# Sørensen's bound on unitary spin dynamics: problems and solutions

**Conventions.** The spin system has a Hilbert space of finite dimension $N$. Its density operator is written $\rho=\mathbf 1/N+\varepsilon B$, where $\varepsilon$ is a positive constant and $B$ is Hermitian and traceless. Relaxation is excluded, so any sequence of pulses and delays acts as a unitary operator $U$ and turns $B$ into $B'=UBU^\dagger$. The target operator $A$ is also Hermitian and traceless, and neither $A$ nor $B$ is zero. Spin operators are in units of $\hbar$. Eigenvalues are counted with their multiplicity and listed in descending order:

$$a_i=\lambda_i(A),\quad a_1\ge\dots\ge a_N;\qquad \beta_i=\lambda_i(B),\quad \beta_1\ge\dots\ge\beta_N .$$

The corresponding orthonormal eigenvectors are $|u_i\rangle$ for $A$ and $|v_i\rangle$ for $B$.

## Problem 1. The transfer coefficient and the norm bound

(a) Write $B'=bA+R$ with $\operatorname{Tr}(AR)=0$. Find the coefficient $b$ and relate it to the expectation value of $A$.

(b) Derive a bound on $|b|$ from the conservation of $\operatorname{Tr}B^2$.

### Solution

(a) Multiply the decomposition by $A$ and take the trace. The remainder $R$ drops out, leaving

$$b(U)=\frac{\operatorname{Tr}(A\,UBU^\dagger)}{\operatorname{Tr}A^2}. \tag{1}$$

The trace of a product of two Hermitian operators is real, so $b$ is real and $R$ is Hermitian. Because $A$ is traceless, the unit operator in $\rho$ contributes nothing to the expectation value, and $\langle A\rangle=\varepsilon\, b\operatorname{Tr}A^2$. Maximising $b$ therefore maximises $\langle A\rangle$.

(b) Cyclic invariance of the trace gives $\operatorname{Tr}B'^2=\operatorname{Tr}B^2$. On squaring the decomposition, the cross term has zero trace, so

$$\operatorname{Tr}B^2=b^2\operatorname{Tr}A^2+\operatorname{Tr}R^2. \tag{2}$$

Since $\operatorname{Tr}R^2\ge0$,

$$|b|\le b_{\rm norm}=\sqrt{\frac{\operatorname{Tr}B^2}{\operatorname{Tr}A^2}}. \tag{3}$$

Equality requires $R=0$, that is, complete conversion of $B$ into a multiple of $A$.

## Problem 2. The diagonal elements that a unitary can produce

Let $d_i=\langle u_i|B'|u_i\rangle$ be the diagonal elements of $B'$ in the eigenbasis of $A$.

(a) Show that $d_i=\sum_jD_{ij}\beta_j$, where $D$ has non-negative entries and each of its rows and columns sums to 1.

(b) Show that the partial sums

$$\Delta_k=\sum_{i=1}^{k}(\beta_i-d_i)$$

satisfy $\Delta_k\ge0$ for every $k$, and that $\Delta_N=0$.

### Solution

(a) Insert the spectral decomposition $B=\sum_j\beta_j|v_j\rangle\langle v_j|$:

$$d_i=\sum_jD_{ij}\beta_j,\qquad D_{ij}=|\langle u_i|U|v_j\rangle|^2\ge0. \tag{4}$$

By completeness of the $|v_j\rangle$, the row sum is $\sum_jD_{ij}=\langle u_i|UU^\dagger|u_i\rangle=1$. By completeness of the $|u_i\rangle$, the column sum is $\sum_iD_{ij}=\langle v_j|U^\dagger U|v_j\rangle=1$.

(b) For fixed $k$ define the weights $w_j=\sum_{i\le k}D_{ij}$. The column sums give $0\le w_j\le1$, and the row sums give $\sum_jw_j=k$. In terms of these weights,

$$\Delta_k=\sum_{j\le k}(1-w_j)\beta_j-\sum_{j>k}w_j\beta_j .$$

The condition $\sum_jw_j=k$ says that $\sum_{j\le k}(1-w_j)=\sum_{j>k}w_j$. We may therefore subtract $\beta_k$ from every $\beta_j$ without changing the right-hand side:

$$\Delta_k=\sum_{j\le k}(1-w_j)(\beta_j-\beta_k)+\sum_{j>k}w_j(\beta_k-\beta_j). \tag{5}$$

With the eigenvalues in descending order, each term is a product of two non-negative factors, so $\Delta_k\ge0$. For $k=N$ all the weights equal 1 and $\Delta_N=0$. Thus no $k$ diagonal elements of $B'$ can add up to more than the $k$ largest eigenvalues of $B$.

## Problem 3. Sørensen's bound

(a) Find the largest value of $b(U)$ over all unitaries, and give a unitary that attains it.

(b) Find the smallest value, and show that every value between the two is reached.

(c) When does the largest value equal $b_{\rm norm}$?

(d) Show that averaging over several unitaries cannot exceed the largest value.

### Solution

(a) In the eigenbasis of $A$, $\operatorname{Tr}(AB')=\sum_ia_id_i$. Put $\Delta_0=0$, so that $\beta_i-d_i=\Delta_i-\Delta_{i-1}$. Summation by parts, with $\Delta_N=0$, gives

$$\sum_{i=1}^Na_i\beta_i-\operatorname{Tr}(AB')=\sum_{k=1}^{N-1}(a_k-a_{k+1})\,\Delta_k\ge0, \tag{6}$$

because $a_k\ge a_{k+1}$ and $\Delta_k\ge0$. The unitary $U_{\max}=\sum_i|u_i\rangle\langle v_i|$ makes $d_i=\beta_i$, so every $\Delta_k$ vanishes and the inequality becomes an equality. Division by $\operatorname{Tr}A^2$ yields Sørensen's bound:

$$\boxed{\,b_{\max}=\frac{\sum_i\lambda_i(B)\,\lambda_i(A)}{\operatorname{Tr}A^2}\,} \tag{7}$$

with both sets of eigenvalues in the same order. The proof used no property of $U$ beyond unitarity, so the bound is universal in the sense that it holds for every pulse sequence and every spin Hamiltonian on the given space.

(b) The descending eigenvalues of $-B$ are $-\beta_{N+1-i}$. Applying (7) to $-B$ and reversing the sign gives

$$b_{\min}=\frac{\sum_i\beta_{N+1-i}\,a_i}{\operatorname{Tr}A^2}, \tag{8}$$

attained by $U_{\min}=\sum_i|u_i\rangle\langle v_{N+1-i}|$. If the spectrum of $A$ or of $B$ is symmetric about zero, then $b_{\min}=-b_{\max}$.

Every unitary is the exponential of $i$ times a Hermitian operator, so we can write $U_{\min}U_{\max}^\dagger=e^{iL}$. Along the path $U(t)=e^{itL}U_{\max}$, with $0\le t\le1$, the coefficient changes continuously from $b_{\max}$ to $b_{\min}$. By the intermediate value theorem it takes every value in between.

(c) For $U_{\max}$ the remainder $R$ is diagonal in the eigenbasis of $A$, with entries $\beta_i-b_{\max}a_i$. Equation (2) becomes

$$\left(b_{\rm norm}^2-b_{\max}^2\right)\operatorname{Tr}A^2=\sum_i(\beta_i-b_{\max}a_i)^2. \tag{9}$$

If the two bounds agree, then $\beta_i=b_{\max}a_i$ for all $i$. Conversely, if $\beta_i=\kappa a_i$ with $\kappa>0$, both bounds equal $\kappa$. The norm bound is therefore reached if and only if the two ordered spectra are proportional with a positive factor.

(d) Let $\bar B=\sum_rf_rU_rBU_r^\dagger$, with weights $f_r\ge0$ that sum to 1. The coefficient of $A$ is linear in the final operator, so it equals $\sum_rf_r\,b(U_r)$. This weighted mean lies between $b_{\min}$ and $b_{\max}$.

## Problem 4. Polarization transfer in an $I_nS$ system

The system consists of $n$ spins $I_k$ and one spin $S$, each of spin 1/2. Take $B=F_z=\sum_{k=1}^nI_{kz}$ and $A=S_z$.

(a) Find $b_{\rm norm}$.

(b) Find $b_{\max}$ for general $n$ and compare the two bounds.

(c) Construct a unitary that attains $b_{\max}$.

### Solution

(a) Here $N=2^{n+1}$. Each single-spin $z$ operator has square $\mathbf 1/4$, and the product of two such operators on different spins is traceless. Hence $\operatorname{Tr}S_z^2=2^{n-1}$ and $\operatorname{Tr}F_z^2=n\,2^{n-1}$, which gives $b_{\rm norm}=\sqrt n$.

(b) The first $2^n$ eigenvalues of $S_z$ are $+1/2$ and the rest are $-1/2$. With $k$ of the $I$ spins down, $F_z$ has the eigenvalue $M=n/2-k$. Its multiplicity is $2\binom nk$, the factor 2 counting the states of $S$.

The spectrum of $F_z$ is symmetric about zero, so the first half of its ordered list is non-negative and the second half is non-positive. Each eigenvalue thus contributes $|M|/2$ to the numerator of (7):

$$b_{\max}=2^{1-n}\sum_{k=0}^n\binom nk\left|\frac n2-k\right| .$$

The terms $k$ and $n-k$ are equal, and a term with $k=n/2$ vanishes. With $K=\lfloor(n-1)/2\rfloor$ the sum is therefore $\sum_{k=0}^K(n-2k)\binom nk$. Now use

$$(n-2k)\binom nk=n\left[\binom{n-1}{k}-\binom{n-1}{k-1}\right],$$

where a binomial coefficient with lower index $-1$ is zero. The sum telescopes, and

$$b_{\max}=\frac{n}{2^{n-1}}\binom{n-1}{\lfloor(n-1)/2\rfloor}. \tag{10}$$

| $n$ | $b_{\max}$ | $b_{\rm norm}=\sqrt n$ | $b_{\max}/b_{\rm norm}$ |
|---|---|---|---|
| 1 | 1 | 1 | 1 |
| 2 | 1 | 1.41 | 0.707 |
| 3 | 3/2 | 1.73 | 0.866 |
| 4 | 3/2 | 2 | 0.750 |
| 5 | 15/8 | 2.24 | 0.839 |

The operator $F_z$ has $n+1$ distinct eigenvalues and $S_z$ has two. For $n>1$ the spectra cannot be proportional, so Problem 3(c) gives $b_{\max}<\sqrt n$. For large $n$, Stirling's formula makes the binomial coefficient in (10) asymptotic to $2^{n-1}\sqrt{2/(\pi n)}$. The ratio of the two bounds therefore tends to $\sqrt{2/\pi}$, or 0.798.

(c) Work in the product basis and let $m_S=\pm1/2$ be the eigenvalue of $S_z$. Let $U$ flip all $n+1$ spins in those states for which $Mm_S<0$, and leave the other states unchanged. A flip preserves the product $Mm_S$, so $U$ exchanges basis states in pairs and is unitary.

The exchanged states acquire the diagonal value $-M$, while the others keep $M$. In both cases the value is $2m_S|M|$, so

$$UF_zU^\dagger=2\,|F_z|\,S_z ,$$

where $|F_z|$ is diagonal with entries $|M|$. By (1), $b$ is twice the mean of $|M|$ over the basis states. This is the sum found in (b).

## Problem 5. The bound for the central transition of a quadrupolar spin

A $^{27}$Al nucleus in a crystal of Al$_2$O$_3$ is modelled as an isolated spin $I=5/2$ in an axial electric field gradient whose axis lies along the static field $z$. The spin, the geometry and the Hamiltonian

$$H/h=-\nu_0I_z+\frac{\nu_Q}{2}\left(I_z^2-\frac{35}{12}\right) \tag{11}$$

are assumptions of the model, with $\nu_0>2\nu_Q>0$. The transition $1/2\leftrightarrow-1/2$ is the central transition. The transitions $\pm3/2\leftrightarrow\pm1/2$ are the inner satellites, and $\pm5/2\leftrightarrow\pm3/2$ are the outer satellites.

(a) Find the transition frequencies and the order of the levels.

(b) Take the Zeeman order $B=I_z$ as the initial state. By what factor can a unitary increase the population difference across the central transition? Compare with the norm bound.

(c) What must an optimal unitary do? Can a rotation of the whole spin do it?

### Solution

(a) The eigenstates are the states $|m\rangle$ of $I_z$, with energies $E_m$ read from (11). The transition between $m$ and $m-1$ has the frequency

$$\frac{E_{m-1}-E_m}{h}=\nu_0-\left(m-\tfrac12\right)\nu_Q. \tag{12}$$

The central transition lies at $\nu_0$, the inner satellites at $\nu_0\mp\nu_Q$ and the outer satellites at $\nu_0\mp2\nu_Q$, the upper signs belonging to positive $m$. All five frequencies are distinct and positive. The energy therefore rises steadily from $m=5/2$ to $m=-5/2$.

(b) Put $x=h\nu_0/k_BT$. If the Zeeman term alone is kept in the Boltzmann factor, then to first order in $x$ the equilibrium state is $\rho=(\mathbf 1+xI_z)/6$. This is the state $B=I_z$, with $\varepsilon=x/6$. Choose the target

$$A=\tfrac12\left(|\tfrac12\rangle\langle\tfrac12|-|-\tfrac12\rangle\langle-\tfrac12|\right),\qquad\operatorname{Tr}A^2=\tfrac12 .$$

Equation (1) then reads

$$b=\langle\tfrac12|B'|\tfrac12\rangle-\langle-\tfrac12|B'|-\tfrac12\rangle. \tag{13}$$

The central population difference is $\varepsilon b$. Before any pulse $b=1$, so $b$ is itself the enhancement factor.

The ordered eigenvalues of $A$ are $(\tfrac12,0,0,0,0,-\tfrac12)$. The four zeros remove all terms of (7) except the first and the last, so for any initial operator

$$b_{\max}=\beta_1-\beta_N. \tag{14}$$

The same argument holds for any half-integer spin $I$. With $B=I_z$ and $\operatorname{Tr}I_z^2=I(I+1)(2I+1)/3$,

$$b_{\max}=2I,\qquad b_{\rm norm}=\sqrt{\tfrac23I(I+1)(2I+1)} .$$

For $I=5/2$ the largest enhancement is **5**, below the norm bound $\sqrt{35}$, which is 5.92.

(c) The first term of (13) is the expectation value of $I_z$ in the state $U^\dagger|\tfrac12\rangle$. It equals $5/2$ if and only if that state is $|\tfrac52\rangle$ up to a phase, because the largest eigenvalue is not degenerate. The same reasoning applies to the second term. An optimal unitary must therefore carry $|\pm\tfrac52\rangle$ into $|\pm\tfrac12\rangle$, up to phases. Its action within the remaining four-dimensional subspace is free.

A rotation of the whole spin turns $I_z$ into $e_xI_x+e_yI_y+e_zI_z$, with $\mathbf e$ a unit vector. Since $I_x$ and $I_y$ have no diagonal elements, (13) gives $b=e_z\le1$. Such a rotation produces no enhancement.

## Problem 6. Satellite-to-central transfer by selective pulses

Define an ideal selective pulse of flip angle $\theta$ as the operator $\exp(-i\theta\sigma_y/2)$ on the two levels $(m,m-1)$ and the identity on the other four. Here $\sigma_x,\sigma_y,\sigma_z$ are the Pauli matrices of that pair. Start from $B=I_z$ with $I=5/2$.

(a) Both outer satellites receive pulses of angle $\theta_o$, and then both inner satellites receive pulses of angle $\theta_i$. Find $b$ and show that the bound can be attained.

(b) Find $b$ when the order is reversed.

(c) Find $b$ when the satellites are saturated, meaning that the populations are equalised within $m>0$ and within $m<0$.

### Solution

(a) On its two levels the pulse is the matrix

$$\begin{pmatrix}\cos(\theta/2)&-\sin(\theta/2)\\ \sin(\theta/2)&\cos(\theta/2)\end{pmatrix}.$$

Suppose the pair has diagonal elements $(y,z)$ and no off-diagonal element between its levels. With $s=\sin^2(\theta/2)$, the pulse changes the diagonal elements to

$$\big((1-s)y+sz,\;\;sy+(1-s)z\big). \tag{15}$$

Write $s_o$ and $s_i$ for the values of $s$ at the two flip angles. The outer pulses change the elements at $m=\pm3/2$ to $\pm(3/2+s_o)$. They create off-diagonal elements within the outer pairs, but none between $\pm3/2$ and $\pm1/2$. Free evolution under (11) multiplies off-diagonal elements by phases and leaves the diagonal unchanged. Equation (15) thus applies to the inner pulses too, and the elements at $m=\pm1/2$ become

$$\pm\left[\tfrac12(1-s_i)+s_i\left(\tfrac32+s_o\right)\right].$$

By (13),

$$b=1+2s_i(1+s_o). \tag{16}$$

For $\theta_o=\theta_i=\pi$ this gives $b=5=b_{\max}$. Each $\pi$ pulse exchanges two populations, and the diagonal develops as follows.

| $m$ | 5/2 | 3/2 | 1/2 | −1/2 | −3/2 | −5/2 | $b$ |
|---|---|---|---|---|---|---|---|
| initial | 5/2 | 3/2 | 1/2 | −1/2 | −3/2 | −5/2 | 1 |
| after outer pulses | 3/2 | 5/2 | 1/2 | −1/2 | −5/2 | −3/2 | 1 |
| after inner pulses | 3/2 | 1/2 | 5/2 | −5/2 | −1/2 | −3/2 | 5 |

The remainder is $R=\operatorname{diag}(\tfrac32,\tfrac12,0,0,-\tfrac12,-\tfrac32)$, with $\operatorname{Tr}R^2=5$. This agrees with (2), since $35/2=25/2+5$. At least the fraction $2/7$ of $\operatorname{Tr}B^2$ therefore stays outside the target under any unitary.

If both flip angles fall short at $5\pi/6$, then $s_o$ and $s_i$ equal 0.933, and (16) gives an enhancement of 4.61.

(b) Applied first, the inner pulses give the elements $\pm(1/2+s_i)$ at $m=\pm1/2$. The outer pulses that follow do not act on these levels. Hence $b=1+2s_i\le3$, and the reversed order cannot reach the bound.

(c) The three levels with $m>0$ each take the mean value $3/2$, and those with $m<0$ each take $-3/2$. Thus $b=3$. This state is the equal-weight average over the three cyclic permutations, the identity included, applied to both sets of three levels at once. It is a mixture of unitaries, and it obeys $b\le b_{\max}$ as Problem 3(d) requires.

The plot below shows the enhancement $b$ for $I=5/2$ and $B=I_z$ when all four pulses have the same flip angle, $\theta_o=\theta_i=\theta$. With the outer satellites pulsed first, $b$ touches Sørensen's bound $b_{\max}=5$ at $\theta=\pi$, while the norm bound of 5.92 remains out of reach. The reversed order peaks at only 3, the value that saturation also gives.

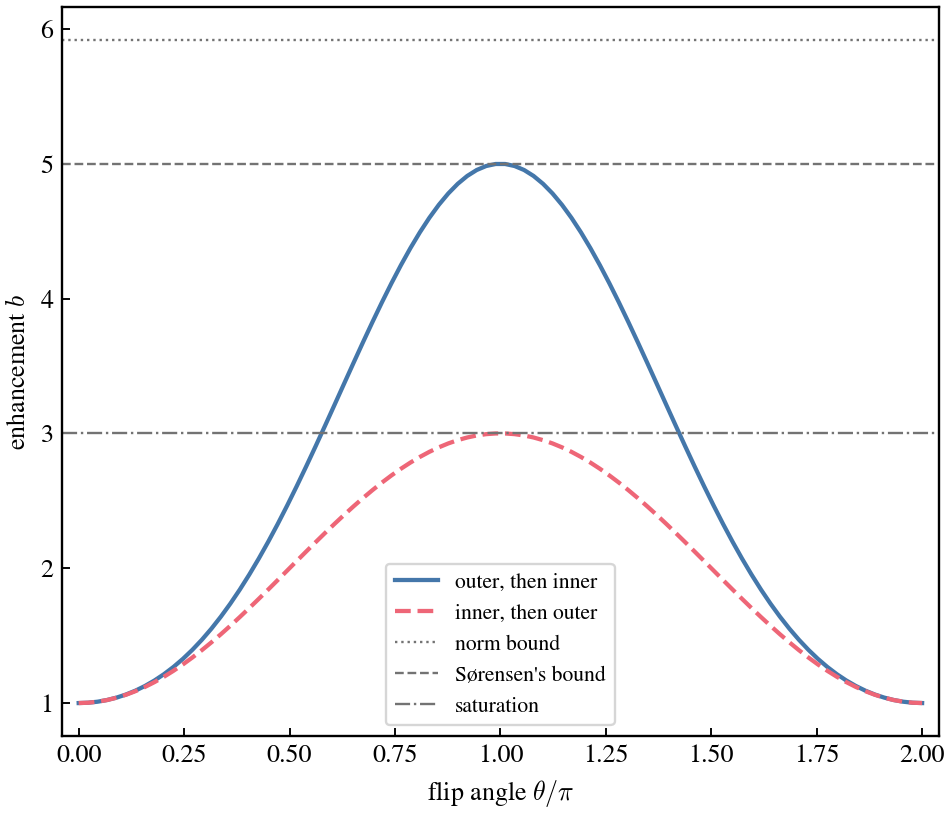

## Problem 7. Application to $^{27}$Al in Al$_2$O$_3$

For the model (11), assume a Larmor frequency $\nu_0$ of 100 MHz and a quadrupole frequency $\nu_Q$ of 0.4 MHz. The numerical results below belong to this model.

(a) Start from the full Boltzmann state of (11). Find the largest central population difference that a unitary can produce, and its ratio $G$ to the equilibrium value.

(b) Show that $G$ is also the gain in transverse spin polarization after a selective $\pi/2$ pulse on the central transition.

(c) Give the optimal pulse frequencies, and evaluate $G$ at 300 K and at 0.01 K.

### Solution

(a) Put $q=h\nu_Q/k_BT$. The constant term of (11) cancels on normalisation, so the populations are

$$p_m=\frac{e^{xm-qm^2/2}}{Z},\qquad Z=\sum_m e^{xm-qm^2/2}.$$

Take $\varepsilon=1$ and $B=\rho-\mathbf 1/6$. By (13), $b$ is now the central population difference $\Delta p$ itself. At equilibrium,

$$\Delta p_{\rm eq}=p_{1/2}-p_{-1/2}=\frac2Z\,e^{-q/8}\sinh\frac x2 .$$

By Problem 5(a), $p_{5/2}$ is the largest population and $p_{-5/2}$ the smallest. Equation (14) then gives

$$\Delta p_{\max}=p_{5/2}-p_{-5/2}=\frac2Z\,e^{-25q/8}\sinh\frac{5x}2 .$$

The four $\pi$ pulses of Problem 6(a) move these two populations to $m=\pm1/2$, so they attain the bound at any temperature. The ratio is

$$G=e^{-3q}\,\frac{\sinh(5x/2)}{\sinh(x/2)}=e^{-3q}\left(1+2\cosh x+2\cosh2x\right). \tag{17}$$

Its expansion begins $G=5(1-3q+x^2+\dots)$. As $T\to\infty$ it tends to the value 5 found for pure Zeeman order.

(b) Both before and after the four $\pi$ pulses, $\rho$ is diagonal. Its central block is a multiple of the unit matrix plus $\Delta p\,\sigma_z/2$. The selective $\pi/2$ pulse turns $\sigma_z$ into $\sigma_x$, creating off-diagonal elements $\Delta p/2$ in this block and nowhere else. Since

$$\langle\tfrac12|I_x|-\tfrac12\rangle=\tfrac12\sqrt{I(I+1)+\tfrac14}=\tfrac32 ,$$

the polarization just after the pulse is $\langle I_x\rangle=\tfrac32\Delta p$. It is proportional to $\Delta p$, so the transfer multiplies it by $G$.

(c) By (12), the sequence is:

1. Invert the outer satellites at 99.2 MHz and 100.8 MHz.
2. Invert the inner satellites at 99.6 MHz and 100.4 MHz.
3. Apply the $\pi/2$ pulse to the central transition at 100.0 MHz.

The formulas of (a) give the following values.

| Quantity | 300 K | 0.01 K |
|---|---|---|
| $x$ | 1.60 × 10⁻⁵ | 0.480 |
| $q$ | 6.40 × 10⁻⁸ | 0.00192 |
| $\Delta p_{\rm eq}$ | 2.67 × 10⁻⁶ | 0.0591 |
| $\Delta p_{\max}$ | 1.33 × 10⁻⁵ | 0.366 |
| $G$ | 5.00 | 6.19 |

At 0.01 K the gain exceeds 5. This is consistent with (7), because the populations are no longer linear in $m$ and $B$ has a different spectrum from a multiple of $I_z$.

At 300 K the gain falls short of 5 by 9.6 × 10⁻⁷. For the model $^{27}$Al spin at this temperature, inverting the outer and then the inner satellites raises the central population difference from 2.67 × 10⁻⁶ to 1.33 × 10⁻⁵. No unitary acting on this spin, and no mixture of such unitaries, produces a larger value from the equilibrium state.